\section*{Hot-atom abstraction probability and its apparent reaction order}

A hot atom moves along a surface from site to site before it has given up its excess energy. Let $\theta$ be the fraction of occupied sites. At each visited site the hot atom reacts with probability $p_r$ if the site is occupied and sticks with probability $p_s$ if it is empty. Otherwise it moves on. Its eventual abstraction probability is
\begin{equation}
P(\theta)=\frac{p_r\theta}{D(\theta)},\qquad D(\theta)=p_r\theta+p_s(1-\theta),
\label{eq:P}
\end{equation}
and the local order of abstraction in coverage is
\begin{equation}
n(\theta)\equiv\frac{d\ln P}{d\ln\theta}=\frac{p_s}{D(\theta)},\qquad 0<\theta\le 1 .
\label{eq:n}
\end{equation}
At $\theta=1$ the derivative is taken from below.

The premises are these.
\begin{enumerate}
\item Every incident atom enters the hot state and leaves it by reaction or sticking.
\item Each visited site is occupied with probability $\theta$, independently of earlier visits, and $\theta$ is constant during one trajectory.
\item The probabilities $p_r$ and $p_s$ lie in $(0,1]$ and are the same at every visit.
\item A reaction removes one adsorbed atom and leaves its site empty. A sticking event fills one site.
\end{enumerate}

\subsection*{Problem 1. The fate of one hot atom}

Show that the abstraction probability is $P=p_r\theta/D$, that the sticking probability is $1-P=p_s(1-\theta)/D$, and that the mean number of visited sites is $1/D$.

\paragraph{Solution.}
One visit ends in reaction with probability $p_r\theta$ and in sticking with probability $p_s(1-\theta)$. It ends the trajectory with probability $D$, the sum of the two. Since $p_r$ and $p_s$ lie in $(0,1]$, so does $D$. The atom reaches visit $k$ if it has survived $k-1$ visits, which has probability $(1-D)^{k-1}$. Therefore
\begin{equation}
P=\sum_{k=1}^{\infty}(1-D)^{k-1}p_r\theta=\frac{p_r\theta}{D}.
\end{equation}
The same sum with $p_s(1-\theta)$ in place of $p_r\theta$ gives the sticking probability. The two results add up to 1, so every trajectory ends with probability 1. The mean number of visits is
\begin{equation}
\sum_{k=1}^{\infty}k\,(1-D)^{k-1}D=\frac1D .
\end{equation}
If $p_r$ and $p_s$ are multiplied by a common factor, $P$ stays the same and the mean number of visits is divided by that factor. The abstraction probability thus depends on the two probabilities through their ratio alone.

\subsection*{Problem 2. The local order}

Show that $n=p_s/D$. Show also that $n$ runs monotonically from 1 at $\theta\to0$ to $p_s/p_r$ at $\theta=1$ if $p_r\ne p_s$, and that $n=1$ at every coverage if $p_r=p_s$.

\paragraph{Solution.}
The logarithm of the abstraction probability is $\ln P=\ln p_r+\ln\theta-\ln D$, and $dD/d\theta=p_r-p_s$. Hence
\begin{equation}
n=\theta\,\frac{d\ln P}{d\theta}=1-\frac{\theta(p_r-p_s)}{D}
=\frac{D-p_r\theta+p_s\theta}{D}=\frac{p_s}{D}.
\end{equation}
The end values follow from $D(0)=p_s$ and $D(1)=p_r$. The slope is
\begin{equation}
\frac{dn}{d\theta}=-\frac{p_s(p_r-p_s)}{D^2},
\end{equation}
which has one sign over the whole range. For $p_r>p_s$ the order falls below 1 as coverage rises, because $D$ then grows with coverage and $P=p_r\theta/D$ rises less than in proportion to $\theta$. For $p_r<p_s$ the order rises above 1. For $p_r=p_s$ the denominator $D$ is constant, $P=\theta$, and the order is 1.

\subsection*{Problem 3. The ratio of probabilities from one reading}

Let $\rho=p_s/p_r$. Show that one value of $P$ at a known coverage $0<\theta<1$ fixes both the order and the ratio,
\begin{equation}
n=\frac{1-P}{1-\theta},\qquad
\rho=\frac{\theta(1-P)}{P(1-\theta)},
\label{eq:reading}
\end{equation}
and that a known order gives
\begin{equation}
\rho=\frac{n\theta}{1-n(1-\theta)} .
\label{eq:rho}
\end{equation}
Evaluate the first two for a made-up reading $P=$ 0.8 at $\theta=$ 0.6.

\paragraph{Solution.}
Problem 1 gives $1-P=p_s(1-\theta)/D$. Division by $1-\theta$ leaves $p_s/D$, which is $n$. Division of $1-P$ by $P$ gives
\begin{equation}
\frac{1-P}{P}=\rho\,\frac{1-\theta}{\theta},
\end{equation}
and this is solved for $\rho$. For the last relation, put $1-P=n(1-\theta)$ and $P=1-n(1-\theta)$ into the second part of \eqref{eq:reading}. The factor $1-\theta$ cancels, and \eqref{eq:rho} remains.

The reading gives $n=$ 0.500 and $\rho=$ 0.375. No measurement at a second coverage is needed under the stated premises.

\subsection*{Problem 4. Incident H on adsorbed D}

Let H atoms strike a surface that carries D. Write $\theta_D$ and $\theta_H$ for the two coverages and $\theta=\theta_D+\theta_H$ for the total. Let $\varepsilon$ be the exposure, counted in incident H atoms per site. Assume that both adsorbed isotopes react with the same $p_r$ and are randomly mixed. Show that the probability of forming HD is $P_{HD}=p_r\theta_D/D(\theta)$ and that
\begin{equation}
\frac{d\theta_D}{d\varepsilon}=-\frac{p_r\theta_D}{D},\qquad
\frac{d\theta}{d\varepsilon}=-\frac{s(\theta-\theta_*)}{D},
\label{eq:balance}
\end{equation}
with $s=p_r+p_s$ and $\theta_*=p_s/s$.

\paragraph{Solution.}
A visit ends in HD formation with probability $p_r\theta_D$. The survival factor in Problem 1 contains the total coverage, since both isotopes can end the trajectory. The sum is therefore $p_r\theta_D/D(\theta)$. Each HD molecule removes one adsorbed D atom, which gives the first balance.

The total coverage gains one atom per sticking event and loses one per abstraction event of either kind:
\begin{equation}
\frac{d\theta}{d\varepsilon}=(1-P)-P=\frac{p_s(1-\theta)-p_r\theta}{D}
=\frac{p_s-s\theta}{D}.
\end{equation}
This is the second balance. Because $D>0$, the total coverage moves towards $\theta_*$ from either side. At $\theta_*$ sticking and abstraction are equally probable, so $P=1/2$.

At fixed total coverage $P_{HD}$ is proportional to $\theta_D$, so its partial order in $\theta_D$ is 1 for any $p_r$ and $p_s$. If the D layer starts at $\theta=\theta_*$, the total stays there, $p_r/D(\theta_*)=1/(2\theta_*)$, and
\begin{equation}
\theta_D=\theta_*\,e^{-\varepsilon/(2\theta_*)} .
\end{equation}
An exponential decay of $\theta_D$ thus does not prove that $p_r=p_s$.

\subsection*{Problem 5. The course of an exposure and its apparent order}

Let the layer start as pure D with $\theta=\theta_D=\theta_0>\theta_*$. Show that, while the total falls from $\theta_0$ to $\theta>\theta_*$,
\begin{equation}
\theta_D=\theta_0\left(\frac{\theta-\theta_*}{\theta_0-\theta_*}\right)^{p_r/s},
\label{eq:thetaD}
\end{equation}
\begin{equation}
\varepsilon=\frac{2p_rp_s}{s^2}\ln\frac{\theta_0-\theta_*}{\theta-\theta_*}
+\frac{p_r-p_s}{s}\,(\theta_0-\theta).
\label{eq:dose}
\end{equation}
Show that the order read from the HD signal during this exposure is
\begin{equation}
n_{HD}\equiv\frac{d\ln P_{HD}}{d\ln\theta_D}=n+(1-\rho)(1-P).
\label{eq:nHD}
\end{equation}

\paragraph{Solution.}
Dividing the two balances in \eqref{eq:balance} eliminates the exposure:
\begin{equation}
\frac{d\ln\theta_D}{d\theta}=\frac{p_r}{s(\theta-\theta_*)} .
\label{eq:path}
\end{equation}
Integration from $\theta_0$ gives \eqref{eq:thetaD}.

For the exposure, set $u=\theta-\theta_*$ and $u_0=\theta_0-\theta_*$. Since $D$ is linear in $\theta$ and $D(\theta_*)=2p_rp_s/s$,
\begin{equation}
\varepsilon=\int_{u}^{u_0}\frac{1}{su'}\left[\frac{2p_rp_s}{s}+(p_r-p_s)u'\right]du' .
\end{equation}
The two terms integrate to the logarithm and the linear term of \eqref{eq:dose}.

For the order, $\ln P_{HD}=\ln p_r+\ln\theta_D-\ln D$. With $d\theta/d\ln\theta_D=s(\theta-\theta_*)/p_r$ from \eqref{eq:path},
\begin{equation}
n_{HD}=1-\frac{(p_r-p_s)\,s(\theta-\theta_*)}{p_rD}.
\end{equation}
Now $s(\theta-\theta_*)=p_r\theta-p_s(1-\theta)$. The part with $p_r\theta$ gives $1-\theta(p_r-p_s)/D$, which is $n$ by Problem 2. The other part gives
\begin{equation}
\frac{(p_r-p_s)\,p_s(1-\theta)}{p_rD}=(1-\rho)(1-P),
\end{equation}
and the sum is \eqref{eq:nHD}. The extra term comes from H atoms that stick and then take part in the competition for later hot atoms. For $p_r>p_s$ and $\theta<1$ it makes $n_{HD}$ larger than $n$.

\subsection*{Problem 6. H incident on D-covered Pt(111) at 90 K}

A Pt(111) electrode surface at 90 K carries D at $\theta_0=$ 0.9 and receives 0.02 H atoms per site and second. Model it with the assumed probabilities $p_r=$ 0.3 and $p_s=$ 0.15. Find the initial abstraction probability and order. Then find the exposure and the products formed when the total coverage has fallen to 0.5, and compare $n$ with $n_{HD}$.

Check that thermal desorption can be left out. For this, assume associative desorption with $d\theta/dt=-2k_d\theta^2$ and $k_d=\nu\exp(-E_d/k_BT)$, an assumed prefactor $\nu=$ 10¹³ s$^{-1}$ and an assumed barrier $E_d=$ 0.6 eV. The results are those of the model.

\paragraph{Solution.}
\emph{Start of the exposure.} The probability that a visit ends the trajectory is $D=$ 0.285, so a hot atom visits 3.51 sites on average. Equations \eqref{eq:P} and \eqref{eq:n} give $P=$ 0.947 and $n=$ 0.526. A small relative decrease of the initial D coverage thus lowers the abstraction probability by 0.526 times that relative decrease, to first order.

\emph{Exposure and products.} The total coverage tends to $\theta_*=$ 0.333. By \eqref{eq:dose}, it reaches 0.5 after $\varepsilon=$ 0.677 H atoms per site, or 33.9 s. By \eqref{eq:thetaD}, the remaining D coverage is 0.398, and the adsorbed H coverage is 0.102.

The HD yield per site is the loss of D, $Y_{HD}=\theta_0-\theta_D=$ 0.502. Let $Y_{HH}$ be the yield of H$_2$ per site. Sticking has supplied $\theta_H+Y_{HH}$ atoms, because each H$_2$ molecule has removed one adsorbed H. Every incident atom has formed HD, formed H$_2$ or stuck, so
\begin{equation}
\varepsilon=Y_{HD}+2Y_{HH}+\theta_H,\qquad
Y_{HH}=\tfrac12\left(\varepsilon-Y_{HD}-\theta_H\right).
\end{equation}
This gives $Y_{HH}=$ 0.0367 molecules per site.

\emph{Thermal desorption.} The coverage never exceeds $\theta_0$ during the exposure, so desorption removes at most $2k_d\theta_0^2t$ atoms per site in the time $t$. At 90 K this bound is 1.4 × 10⁻¹⁹, less than a millionth of the coverage change caused by the hot atoms.

\emph{Orders.} Equations \eqref{eq:P}, \eqref{eq:n} and \eqref{eq:nHD} give the following values. The last row is the limit of long exposure.

\begin{center}
\begin{tabular}{cccc}
\hline
$\theta$ & $P$ & $n$ & $n_{HD}$\\
\hline
0.9 & 0.947 & 0.526 & 0.553\\
0.5 & 0.667 & 0.667 & 0.833\\
0.333 & 0.500 & 0.750 & 1\\
\hline
\end{tabular}
\end{center}

The two orders answer different questions. The value $n$ compares layers prepared with different total coverages, while $n_{HD}$ follows one layer as H replaces part of its D. If $n_{HD}$ at $\theta=$ 0.5 is inserted for $n$ in \eqref{eq:rho}, the result is $\rho=$ 0.714, larger than the model's $p_s/p_r=$ 0.500. The order $n$ from the same row returns the model's ratio.

The orders $n$ and $n_{HD}$ are plotted against the total coverage, from just above $\theta_*$ to $\theta_0$, with $p_r=$ 0.3 and $p_s=$ 0.15 held fixed. The exposure runs from right to left, and both orders rise along it. The gap between them widens as the total coverage falls, with $n_{HD}$ approaching 1 and $n$ only 0.750.

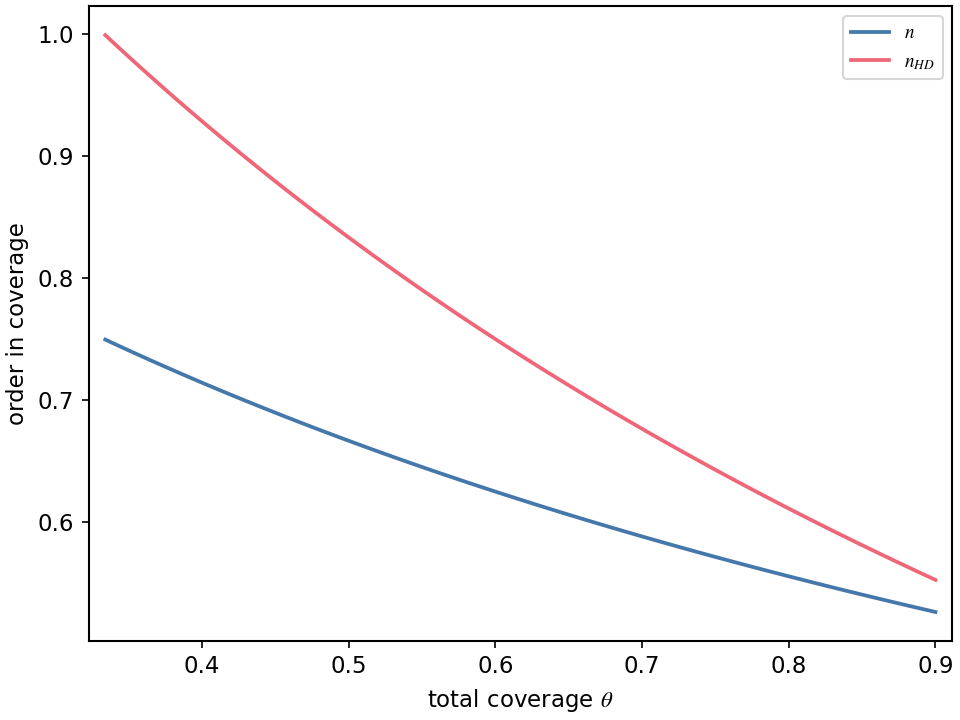

